# Intercept error of C–V plots from series resistance

A capacitance–voltage plot gives the barrier height of a Schottky contact through its voltage intercept. A resistance in series with the junction changes the capacitance that a bridge in parallel mode reports. To first order in $\omega^2R^2C^2$ it leaves the slope of the plot unchanged and moves the voltage intercept towards forward bias by

$$
\Delta V=q\varepsilon_sNA^2\,\omega^2R^2 .
$$

Here $q$ is the elementary charge, $\varepsilon_s$ the permittivity of the semiconductor, $N$ its net donor density, $A$ the contact area, $\omega$ the angular frequency of the test signal and $R$ the series resistance.

## Premises and conventions

The contact is a metal on an n-type semiconductor. The voltage $V$ is that of the metal relative to the semiconductor, so forward bias is positive. The derivation rests on these premises:

1. The junction is planar and one-dimensional. The donors are uniform and fully ionised, the electrons are non-degenerate, and holes carry no appreciable charge.
2. The band bending $q(V_{bi}-V)$ is many times $k_BT$, where $V_{bi}$ is the built-in voltage.
3. Charge at the interface is fixed. It follows neither the test signal nor the dc bias, so $V_{bi}$ is a constant and the junction capacitance $C$ does not depend on frequency.
4. The junction conductance is zero, both for the test signal and for dc. The dc current then produces no voltage drop across $R$, and $V$ is also the voltage across the junction.
5. The path from the depletion edge to the second terminal is one lumped resistance $R$, independent of bias and frequency.
6. The test signal is small and has the time factor $e^{j\omega t}$.

## The plot without series resistance

Let $z$ be the distance from the metal and $\psi(z)$ the electrostatic potential relative to the neutral semiconductor. Then $\psi$ and $\psi'$ vanish in the neutral region, and $\psi(0)=-(V_{bi}-V)$. With the electron density $N e^{q\psi/k_BT}$, Poisson's equation is

$$
\psi''=-\frac{qN}{\varepsilon_s}\left(1-e^{q\psi/k_BT}\right).
$$

Multiplication by $\psi'$ turns the left side into the derivative of $\psi'^2/2$. Integration from the neutral region to the metal gives

$$
\psi'(0)^2=\frac{2qN}{\varepsilon_s}\left[V_{bi}-V-\frac{k_BT}{q}+\frac{k_BT}{q}\,e^{-q(V_{bi}-V)/k_BT}\right].
$$

By premise 2 the exponential is dropped. Define

$$
V_0=V_{bi}-\frac{k_BT}{q}.
$$

The potential rises from the metal into the semiconductor, so $\psi'(0)>0$. Gauss's law gives the positive space charge

$$
Q=A\varepsilon_s\psi'(0)=A\sqrt{2q\varepsilon_sN(V_0-V)} .
$$

The interface charge is fixed, so a change of the charge on the metal is the negative of the change of $Q$. The junction capacitance is therefore

$$
C=-\frac{dQ}{dV}=A\sqrt{\frac{q\varepsilon_sN}{2(V_0-V)}} .
$$

Squaring and inverting yields a straight line in $V$:

$$
u\equiv\frac1{C^2}=S\,(V_0-V),\qquad S=\frac{2}{q\varepsilon_sNA^2}.
$$

Its slope is $-S$, which gives $N$. Its zero lies at $V=V_0$, which gives $V_{bi}$ after addition of $k_BT/q$.

## What a parallel-mode bridge reads

The impedance between the terminals is $R+1/(j\omega C)$. A bridge in parallel mode expresses its inverse as a conductance $G_m$ beside a capacitance $C_m$:

$$
Y=G_m+j\omega C_m=\frac{1}{R+1/(j\omega C)}=\frac{j\omega C}{1+j\omega RC}.
$$

Multiply numerator and denominator by $1-j\omega RC$:

$$
Y=\frac{\omega^2RC^2+j\omega C}{1+\omega^2R^2C^2}.
$$

With the abbreviation $\theta=\omega^2R^2C^2$, the real and imaginary parts are

$$
G_m=\frac{\omega^2RC^2}{1+\theta},\qquad C_m=\frac{C}{1+\theta}.
$$

The reported capacitance is thus smaller than $C$ for every nonzero $\omega R$. The quantity that is plotted becomes

$$
\frac1{C_m^2}=\frac{(1+\theta)^2}{C^2}
=\frac1{C^2}+2\omega^2R^2+\omega^4R^4C^2 .
$$

The middle term contains no $C$, because the factor $C^2$ in $\theta$ cancels the $1/C^2$ in front. This cancellation makes the leading error a constant offset.

## The shift of the intercept

The ratio of the last term to the middle term is $\theta/2$. For $\theta\ll1$ the last term is dropped, and

$$
\frac1{C_m^2}\simeq S(V_0-V)+2\omega^2R^2 .
$$

The slope is still $-S$, so the donor density deduced from it is unchanged at this order. The whole line is raised by $2\omega^2R^2$. Its zero is at

$$
V_m=V_0+\frac{2\omega^2R^2}{S}.
$$

Insertion of $S$ gives the result:

$$
\boxed{\;\Delta V=V_m-V_0=q\varepsilon_sNA^2\,\omega^2R^2\;}
$$

Two different intercepts must be kept apart. The intercept on the vertical axis, at $V=0$, rises by $2\omega^2R^2$. The intercept on the voltage axis rises by $\Delta V$.

Since $C^2=1/[S(V_0-V)]$, the shift can also be written as

$$
\Delta V=2\theta(V)\,(V_0-V).
$$

The product on the right does not depend on the bias, although each factor does. One value of $\theta$ and the distance from the intercept thus suffice to estimate the error.

Premise 5 is needed for the unchanged slope. If $R$ varied with bias, differentiation of the first-order expression would give

$$
\frac{d}{dV}\frac1{C_m^2}\simeq-S+4\omega^2R\frac{dR}{dV},
$$

and the second term would enter the deduced donor density.

## The intercept without the expansion

The full expression can be extrapolated in closed form. Put $b=\omega^2R^2$, so that $\theta=b/u$ and

$$
y\equiv\frac1{C_m^2}=u+2b+\frac{b^2}{u}=u(1+\theta)^2,\qquad
\frac{dy}{du}=1-\theta^2 .
$$

**Tangent.** Take the tangent to the plot at a bias $V$ where $\theta<1$. Because $u$ is linear in $V$, a straight line in one variable is a straight line in the other. The tangent reaches zero after $u$ has decreased by

$$
\frac{y}{dy/du}=u\,\frac{(1+\theta)^2}{1-\theta^2}=u\,\frac{1+\theta}{1-\theta}.
$$

Division by $S$ converts this decrease into a voltage, and $u/S=V_0-V$. The error of the tangent intercept is

$$
V_m-V_0=(V_0-V)\left[\frac{1+\theta}{1-\theta}-1\right]
=\frac{2\theta(V_0-V)}{1-\theta}=\frac{\Delta V}{1-\theta}.
$$

The slope is multiplied by $1-\theta^2$, so the apparent donor density is $N/(1-\theta^2)$. The intercept therefore has an error of first order in $\theta$, and the donor density one of second order.

**Chord.** A line through two measured points, with values $u_a,\theta_a$ and $u_b,\theta_b$, has the slope

$$
\frac{y_b-y_a}{u_b-u_a}=1-\frac{b^2}{u_au_b}=1-\theta_a\theta_b .
$$

It reaches $y=0$ at

$$
u^*=u_a-\frac{u_a+2b+b\theta_a}{1-\theta_a\theta_b}
=-\frac{b\,(2+\theta_a+\theta_b)}{1-\theta_a\theta_b},
$$

where $u_a\theta_a=b$ was used. The corresponding voltage is $V_m=V_0-u^*/S$. Since $2b/S=\Delta V$,

$$
V_m-V_0=\Delta V\,\frac{1+(\theta_a+\theta_b)/2}{1-\theta_a\theta_b}.
$$

For $\theta_a\theta_b<1$ the factor exceeds one, so the first-order formula underestimates the chord error. When the two points merge, the factor becomes $(1+\theta)/(1-\theta^2)=1/(1-\theta)$, in agreement with the tangent.

## The error in the barrier height

Let $\Phi_B$ be the energy of the conduction-band edge at the interface above the Fermi level of the metal, with image-force lowering left out. With the effective density of states $N_c$ of the conduction band,

$$
\Phi_B=qV_0+k_BT+k_BT\ln\frac{N_c}{N}.
$$

An evaluation that ignores $R$ puts $V_m$ in place of $V_0$ and the apparent density $N_m$ in place of $N$. For a chord, $N_m=N/(1-\theta_a\theta_b)$, and the barrier error is

$$
\delta\Phi_B=q(V_m-V_0)+k_BT\ln(1-\theta_a\theta_b).
$$

The logarithm begins at second order in $\theta$. To first order the barrier is overestimated by $q\Delta V$.

## Removing the error

**From two frequencies.** At fixed $R$, the first-order shift is proportional to $\omega^2$. Intercepts $V_1$ and $V_2$ at $\omega_1$ and $\omega_2$ obey $V_i=V_0+K\omega_i^2$ with the same constant $K=2R^2/S$. Elimination of $K$ gives

$$
V_0=\frac{\omega_2^2V_1-\omega_1^2V_2}{\omega_2^2-\omega_1^2},
$$

and subtraction of the two intercepts gives

$$
R^2=\frac{S\,(V_2-V_1)}{2(\omega_2^2-\omega_1^2)} .
$$

**From the measured conductance.** The reading contains both $G_m$ and $C_m$. Inversion of $Y$ returns the series impedance

$$
R+\frac1{j\omega C}=\frac{G_m-j\omega C_m}{G_m^2+\omega^2C_m^2}.
$$

Comparison of real and imaginary parts gives, without expansion in $\theta$,

$$
R=\frac{G_m}{G_m^2+\omega^2C_m^2},\qquad
C=\frac{G_m^2+\omega^2C_m^2}{\omega^2C_m}.
$$

A plot of $1/C^2$ from the second formula has its zero at $V_0$ under the stated premises.

## Illustration: Pt on lateral n-GaN

Consider a model diode with a circular Pt contact on a c-plane n-GaN film at 300 K. The depletion field points along the c axis. The test current returns sideways through the neutral film to an ohmic contact, and this path is represented by the constant resistance $R$.

The static dielectric constant parallel to c is 10.4 (300 K, compiled value, Ioffe Institute). The other parameters are assumed: a donor density of 10¹⁷ cm⁻³, a contact radius of 0.15 mm, a series resistance of 500 Ω and a built-in voltage of 1 V. The results are therefore those of the model diode.

The unperturbed intercept is $V_0=$ 0.9741 V. The exponential term dropped from the bracket in $\psi'(0)^2$ amounts to 4.2 × 10⁻¹⁹ of $V_0$ at zero bias. The junction capacitance is 61.5 pF at zero bias and 35.2 pF at a reverse bias of 2 V.

For each frequency, $C_m$ is calculated at these two biases, and a chord through the two values of $1/C_m^2$ is extrapolated to zero.

| Quantity | 100 kHz | 1 MHz |
|---|---:|---:|
| $\theta$ at zero bias | 3.73 × 10⁻⁴ | 0.0373 |
| $\theta$ at reverse bias | 1.22 × 10⁻⁴ | 0.0122 |
| $C_m$ at zero bias (pF) | 61.49 | 59.30 |
| First-order shift $\Delta V$ (mV) | 0.728 | 72.8 |
| Chord shift $V_m-V_0$ (mV) | 0.728 | 74.6 |
| Chord intercept $V_m$ (V) | 0.9749 | 1.0487 |

The first-order shifts differ by a factor of 100, the square of the frequency ratio. At the higher frequency the apparent donor density exceeds the assumed one by 0.046 %, while the barrier is overestimated by 74.6 meV. A donor density close to the correct one is therefore no proof of a correct barrier height.

$1/C_m^2$ is plotted against the bias $V$ along the chords for 1 MHz and 2 MHz, extended from zero bias through their zeros, together with the line for a junction without series resistance. The chords are calculated with $R=$ 500 Ω, and the donor density of 10¹⁷ cm⁻³, the contact radius of 0.15 mm and the built-in voltage of 1 V are the same for all three lines. The lines are nearly parallel, but their zeros move towards forward bias as the frequency rises.

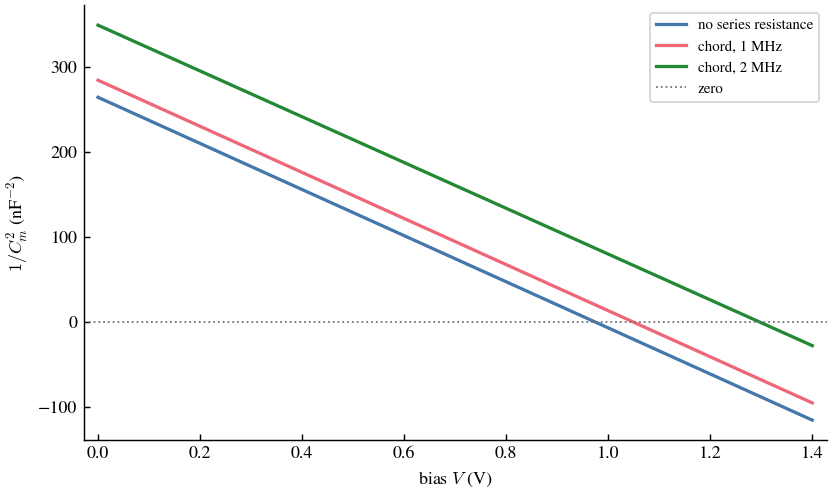

The two-frequency formula applied to the chord intercepts gives $V_0=$ 0.9741 V. Its remaining error is −0.018 mV, smaller in magnitude than the error of the lower-frequency intercept. With $S$ taken from the lower-frequency chord, the same pair of intercepts gives $R=$ 506 Ω. The difference from the assumed resistance comes from the terms beyond first order in $\theta$.